# Match four lines to four stiffnesses

A cubic insulator has been cooled abruptly below its ferroelectric transition, and its polarization is still zero on average. A small polarization wave grows if its stiffness $K$ is negative. In a transverse wave the polarization is perpendicular to the wavevector; in a longitudinal wave it is parallel. Mobile carriers screen charge over a length $1/\kappa$, defined for the background medium without the soft polarization.

Cover the legend and the words inside the map. The four lines are, in some order,

$$K_T=0,\qquad K_L=0,\qquad K_L=10\,|a|,\qquad K_L=100\,|a|,$$

where $a<0$ is the local stiffness after the quench, and $T$ and $L$ stand for transverse and longitudinal.

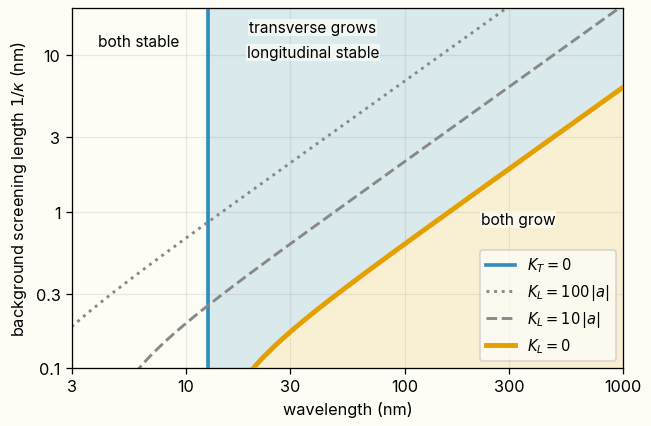

**Assign each condition to its line using shapes and crossings only. Then explain why longitudinal waves remain stable over so much of the map.**

## Line of reasoning

**The vertical line.** One boundary ignores the carriers altogether. Carriers act on a wave only through its bound charge, $-\nabla\cdot\mathbf P$, and a transverse wave has none. Its stiffness is $K_T=a+gk^2$, with $k$ the wavenumber and $g$ the gradient coefficient. The vertical line is therefore $K_T=0$, and transverse waves grow to its right, where the gradient cost is too small to offset $a$.

**The zero among the sloping lines.** A longitudinal wave pays the same cost plus the energy of its screened charge:

$$K_L=K_T+\Lambda\,\frac{k^2}{k^2+\kappa^2}.$$

Here $\Lambda$ is the unscreened electric stiffness. The added term is positive, so on the vertical line, where $K_T=0$, $K_L$ must be positive. Any curve that crosses that line cannot be $K_L=0$. Two of the sloping curves cross it. The third leaves through the bottom of the frame while still on the right, and that one is $K_L=0$.

**The remaining pair.** Move straight up at fixed wavelength. Screening weakens, the electric term rises, and so does $K_L$. The upper of the two crossing curves is $100\,|a|$, the lower $10\,|a|$.

You can uncover the legend now.

## Why the longitudinal waves hold out

Over most of its length the $K_L=0$ curve is straight with slope one on these logarithmic axes: a tenfold longer wave tolerates a tenfold longer screening length. This is the signature of a balance between two terms, $\Lambda k^2/\kappa^2\approx|a|$, which fixes the product of $k$ and $1/\kappa$.

The position of the straight part gives the strength of the electric term. Find the wavelength $\lambda_1$ at which the curve passes a screening length of 1 nm. Then

$$\frac{\Lambda}{|a|}\approx\left(\frac{\lambda_1}{2\pi\times1\ \text{nm}}\right)^2,$$

which should come out near 650. The model's background permittivity of 7 gives $\Lambda=1.61\times10^{10}$ J m/C², and with $|a|=2.5\times10^7$ J m/C² the ratio is 645.

That ratio explains the wide band between the two stability boundaries. Place a point at a wavelength of 100 nm and a screening length of 1 nm. The fraction of bound charge left uncompensated is

$$\frac{k^2}{k^2+\kappa^2}=\frac{(0.0628)^2}{(0.0628)^2+1}\approx0.0039,$$

so the carriers cancel 99.6% of it. Yet the point lies above the $K_L=0$ curve. The remaining 0.4%, multiplied by 645, still costs about $2.5\,|a|$, more than the local instability can supply. Good screening is not enough; the uncompensated fraction has to fall below roughly $|a|/\Lambda$.

Near its lower end the curve bends downward because a third term enters. At 20 nm the gradient cost already uses up $(12.6/20)^2\approx40\%$ of $|a|$, leaving less to pay for charge, so the screening must be tighter than the straight line would require. Screening lengths this close to atomic size stretch a continuum model, and the bend shows its logic rather than a prediction for a particular crystal.

The map assumes small waves and carriers that have time to respond. Slow carriers would delay the growth of a longitudinal wave in the lower right region, while a transverse wave there need not wait for them.